Stable and unstable radii of silicon nanocrystals under recoil dissolution

1. Question and result

A silicon nanocrystal sits in SiO₂ that holds dissolved excess silicon. Silicon ions pass through the oxide. Recoils carry silicon out of the nanocrystal; diffusion brings silicon back. Wanted: the radii at which the two flows balance, and the response to a small change of radius.

Result to be derived, with Δ = c − cₑ:

 ψR²/D − ΔR + cₑL = 0.

Two different positive solutions exist if and only if

 Δ > 0 and Δ² > 4ψcₑL/D.

The larger solution is stable, the smaller one unstable.

2. Symbols and premises

R: radius of the nanocrystal.
r: distance from its centre.
u(r): number of excess silicon atoms per volume of oxide.
c: value of u far from the nanocrystal.
cₑ: value of u in equilibrium with a flat silicon surface.
cₚ: number of silicon atoms per volume of nanocrystal; Ω = 1/cₚ is the volume per atom.
D: diffusion coefficient of excess silicon in the oxide.
γ: interface energy per area.
T: temperature; k: Boltzmann constant.
ψ: silicon atoms removed by recoils per interface area and time, averaged over the interface.

Premises:

(a) The nanocrystal stays spherical. D, γ, cₚ and ψ are positive constants, independent of R and c.
(b) Removed atoms come to rest in the far oxide, outside the diffusion field of the nanocrystal. Ballistic transfer from the oxide into the nanocrystal is left out.
(c) The ions come to rest beyond the oxide, so the beam adds no silicon to it.
(d) c is held fixed in sections 3 to 8. Section 9 replaces this by a fixed inventory of silicon.
(e) Diffusion is quasi-steady: u(r) has the stationary form that belongs to the present R. Section 8 derives the small parameter.
(f) The interface is in local equilibrium with the oxide next to it. The dissolved silicon is an ideal dilute solution.
(g) L/R is small enough for a first-order expansion, with L defined in section 4.
(h) The oxide yields as the nanocrystal grows. No oxide crosses the interface, so diffusion and recoils are the two ways for silicon to cross it.

3. Diffusion to the sphere

Stationary diffusion without sources in the field:

 (1/r²) d/dr (r² du/dr) = 0.

First integration: r² du/dr = A. Second integration: u = B − A/r.

Boundary values: u → c for r → ∞, and u(R) = c_R. The first gives B = c. The second gives A = R(c − c_R). Hence

 u(r) = c − (c − c_R)R/r.

The slope at the interface is (c − c_R)/R. The inward diffusion flux per area is therefore

 J = D(c − c_R)/R.

J is positive when silicon flows to the nanocrystal.

4. Concentration at a curved interface

Attach one atom to the sphere. Its volume grows by Ω. From dV = 4πR² dR and dA = 8πR dR follows dA/dV = 2/R. The interface area grows by Ω dA/dV and the interface energy by γΩ dA/dV = 2γΩ/R.

In an ideal dilute solution the chemical potential is a constant plus kT ln u. At a flat interface, equilibrium holds at u = cₑ. At the sphere the dissolved atom must bring the extra energy 2γΩ/R:

 kT ln(c_R/cₑ) = 2γΩ/R.

Define the capillary length

 L = 2γΩ/(kT).

Then c_R = cₑ exp(L/R). Premise (g) keeps the first order:

 c_R = cₑ(1 + L/R).

The first omitted term is cₑL²/(2R²). Since exp(x) > 1 + x for x > 0, the linear form lies below the exponential one. Section 10 uses this sign.

5. Growth law

Count the silicon atoms in the nanocrystal. Growth by dR adds 4πR²cₚ dR atoms. In the time dt diffusion delivers 4πR²J dt and recoils remove 4πR²ψ dt. Divide by 4πR² dt:

 cₚ dR/dt = J − ψ.

Insert J and c_R:

 cₚ dR/dt = (D/R)(Δ − cₑL/R) − ψ.

Multiply by R² and collect terms:

 cₚR² dR/dt = −D Q(R), Q(R) = ψR²/D − ΔR + cₑL.

For R > 0 the radius is stationary exactly when Q(R) = 0. The sign of Q fixes the direction: growth for Q < 0, shrinkage for Q > 0.

6. Stationary radii

The quadratic formula gives

 R± = (D/2ψ)[Δ ± √(Δ² − 4ψcₑL/D)].

Sum and product of the roots:

 R₊ + R₋ = DΔ/ψ, R₊R₋ = DcₑL/ψ.

The product is positive, so real roots share one sign. The sum has the sign of Δ. Two different positive roots thus require both Δ > 0 and a positive discriminant. The discriminant alone does not suffice: for Δ < 0 it can be positive while both roots are negative.

Solved for the far concentration, the condition reads

 c > cₑ + 2√(ψcₑL/D).

Solved for the recoil rate at given Δ > 0, it reads

 ψ < ψₘ, ψₘ = DΔ²/(4cₑL).

A second route to ψₘ: the net diffusion flux at radius R is J(R) = D(Δ/R − cₑL/R²). Its derivative vanishes at

 R* = 2cₑL/Δ.

There J = DΔ²/(4cₑL). This is the maximum, since J → −∞ for R → 0, J → 0 for R → ∞, and R* is the single stationary point. Recoils that remove more than this maximum cannot be balanced at any radius.

Bounds on the two radii. Multiply numerator and denominator of R₋ by the conjugate bracket:

 R₋ = 2cₑL/[Δ + √(Δ² − 4ψcₑL/D)].

For 0 < ψ < ψₘ the square root lies between 0 and Δ. Hence

 cₑL/Δ < R₋ < 2cₑL/Δ = R*.

Also R₊ > DΔ/(2ψ) > DΔ/(2ψₘ) = R*. Altogether

 cₑL/Δ < R₋ < R* < R₊.

For ψ → 0 the smaller radius tends to cₑL/Δ, the critical radius without irradiation, and R₊ → ∞. For ψ → ψₘ from below both radii tend to R*. The stable radius therefore ends at a finite value, twice the critical radius without irradiation.

7. Stability and fate of a nanocrystal

Let two different positive roots exist. Factor Q:

 cₚ dR/dt = −ψ(R − R₋)(R − R₊)/R².

Signs:

R < R₋: both brackets negative, dR/dt < 0.
R₋ < R < R₊: brackets of opposite sign, dR/dt > 0.
R > R₊: both brackets positive, dR/dt < 0.

Every starting radius above R₋ leads towards R₊. Every starting radius below R₋ leads away from R₋ to smaller sizes.

Rates for small deviations: differentiate dR/dt at a root. The derivative of the vanishing bracket is the one that survives.

At R₊: d(δR)/dt = −λ₊ δR, λ₊ = ψ(R₊ − R₋)/(cₚR₊²).
At R₋: d(δR)/dt = +λ₋ δR, λ₋ = ψ(R₊ − R₋)/(cₚR₋²).

Both λ are positive. R₊ is stable and R₋ is unstable.

Dissolution takes a finite time in the linear model. From section 5,

 d(R³)/dt = −3DQ(R)/cₚ.

Suppose Q ≥ q > 0 on the whole path. Then R³ falls at least at the constant rate 3Dq/cₚ and reaches zero. Three cases meet this supposition:

Start at R₀ < R₋: Q falls with R on this side, so Q(R) ≥ Q(R₀) > 0.
Δ ≤ 0: Q(R) ≥ cₑL > 0 for every R ≥ 0.
Δ > 0 and ψ > ψₘ: the minimum of Q is cₑL − DΔ²/(4ψ) > 0.

The border case Δ > 0, ψ = ψₘ has the double root R*. There

 cₚ dR/dt = −ψ(R − R*)²/R².

Larger nanocrystals approach R*, and smaller ones shrink away from it. A downward fluctuation is not repaired. A stable size thus needs the strict inequality.

8. Time to grow, and the quasi-steady parameter

Separate the variables:

 (ψ/cₚ) dt = −R² dR/[(R − R₋)(R − R₊)].

Partial fractions, with G = R₊ − R₋:

 R²/[(R − R₋)(R − R₊)] = 1 + R₊²/[G(R − R₊)] − R₋²/[G(R − R₋)].

Integrate from R₀ to R₁, where R₋ < R₀ < R₁ < R₊:

 t = (cₚ/ψ){R₀ − R₁ + (1/G)[R₊² ln((R₊ − R₀)/(R₊ − R₁)) + R₋² ln((R₁ − R₋)/(R₀ − R₋))]}.

For R₁ → R₊ the first logarithm diverges. Its prefactor is cₚR₊²/(ψG) = 1/λ₊, in agreement with section 7.

Now premise (e). The diffusion field adjusts over the radius in a time of order R²/D. The radius changes in a time of order R/(dR/dt). Their ratio is

 ε = (R/D) dR/dt = [Δ − cₑL/R − ψR/D]/cₚ.

The same ratio measures the flow of yielding oxide against diffusion: the flow speed at the interface is dR/dt, the diffusion speed over the radius is D/R. Between the two stationary radii ε is positive, and both subtracted terms are positive, so

 0 < ε < Δ/cₚ.

Quasi-steady growth between R₋ and R₊ therefore rests on Δ ≪ cₚ. At a stationary radius dR/dt = 0, and the profile of section 3 solves the diffusion equation without this approximation.

9. Many nanocrystals with a fixed inventory

Let N equal nanocrystals share an oxide volume V. Their diffusion fields do not overlap, and the silicon dissolved in the oxide is counted as cV. Recoils return to this reservoir. Conservation:

 cV + cₚ Σⱼ (4π/3)Rⱼ³ = constant.

Take all radii equal to R₊(c), then change them by δRⱼ. The far concentration responds with

 δc = −(4πR₊²cₚ/V) Σⱼ δRⱼ.

From section 5 the growth rate changes with c as ∂(dR/dt)/∂c = D/(cₚR). Hence

 d(δRᵢ)/dt = −λ₊ δRᵢ − (4πDR₊/V) Σⱼ δRⱼ.

Split the changes into a common part and a part with zero sum.

Zero sum: the last term vanishes, and size differences decay at the rate λ₊.
Common part: Σⱼ δRⱼ = N δR, and the decay rate is λ₊ + 4πDR₊N/V.

Both rates are positive. The population with common radius R₊ is stable in the closed system too.

At a common radius R₋ with N ≥ 2, zero-sum differences grow at the rate λ₋. The fixed inventory does not stabilise R₋.

Without irradiation, and for a given c with Δ > 0, there is one stationary radius, R = cₑL/Δ. Its deviations at fixed c grow at the rate DcₑL/(cₚR³). Size differences then grow, whereas at R₊ under irradiation they decay.

10. Numerical illustration

Model system: silicon nanocrystals in SiO₂ at 1200 K, with a silicon ion flux φ = 10¹² cm⁻² s⁻¹. All material parameters are assumed:

γ = 0.2 J/m² (assumed)
Ω = 0.02 nm³ (assumed)
D = 3 × 10⁻¹⁴ cm²/s (assumed)
cₑ = 10²⁰ cm⁻³ (assumed)
c = 1.2 × 10²⁰ cm⁻³ (assumed)
ψ = yφ with y = 0.5 removed atoms per incident ion (assumed)

The results belong to this model.

Step 1. Capillary length: L = 2γΩ/(kT) = 0.483 nm.

Step 2. Recoil rate: ψ = 5.00 × 10¹¹ cm⁻² s⁻¹.

Step 3. Existence: Δ = 2.00 × 10¹⁹ cm⁻³ is positive. The ratio (4ψcₑL/D)/Δ² is 0.805, which is below 1. Two stationary radii exist.

Step 4. Radii:

 R₋ = 3.35 nm (unstable)
 R₊ = 8.65 nm (stable)

Step 5. Largest flux. At unchanged D, c and y, the condition ψ < ψₘ becomes φ < ψₘ/y = 1.24 × 10¹² cm⁻² s⁻¹. Just below this flux the stable radius is close to R* = 4.83 nm. Above it, nanocrystals of every size dissolve.

The inward diffusion flux J exceeds the recoil rate ψ only between R₋ and R₊, so nanocrystals grow there and shrink on either side. The plot shows J(R) with the linear capillary term, at T = 1200 K and the assumed material parameters above; the horizontal line is ψ at φ = 10¹² cm⁻² s⁻¹. A larger ion flux lifts this line, and its two crossings with the curve draw together until they meet at the maximum, at R* = 4.83 nm.

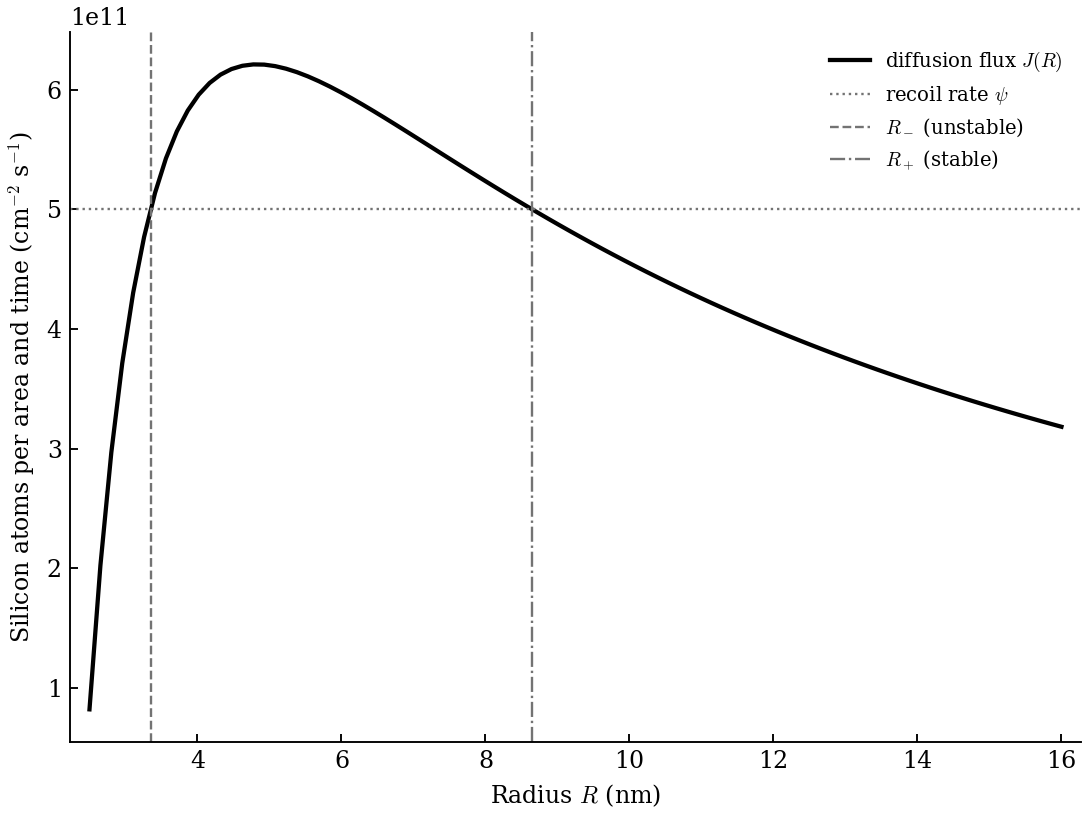

Step 6. Growth. A nanocrystal of initial radius 5 nm lies between the two radii and grows. It reaches 8 nm after t = 2.35 × 10⁵ s, which is an ion fluence φt = 2.35 × 10¹⁷ cm⁻². Near R₊ a small deviation falls by the factor e over the fluence φ/λ₊ = 1.41 × 10¹⁷ cm⁻².

Step 7. Quasi-steady premise. Δ/cₚ = 4.00 × 10⁻⁴, so the ratio ε stays below one thousandth during this growth.

Step 8. Linear capillary term. L/R₋ = 0.144. With c_R = cₑ exp(L/R) the balance J = ψ becomes

 exp(L/R) − 1 + ψR/(Dcₑ) = Δ/cₑ.

The left side is convex in R, so it has at most two solutions. Numerically they are 3.75 nm and 8.49 nm. The unstable radius moves up and the stable one down, as the sign found in section 4 requires: the exponential form raises c_R and lowers the inward flux at every radius.

In the linear model, nanocrystals that start above 3.35 nm tend to the common radius 8.65 nm, and those that start below it dissolve.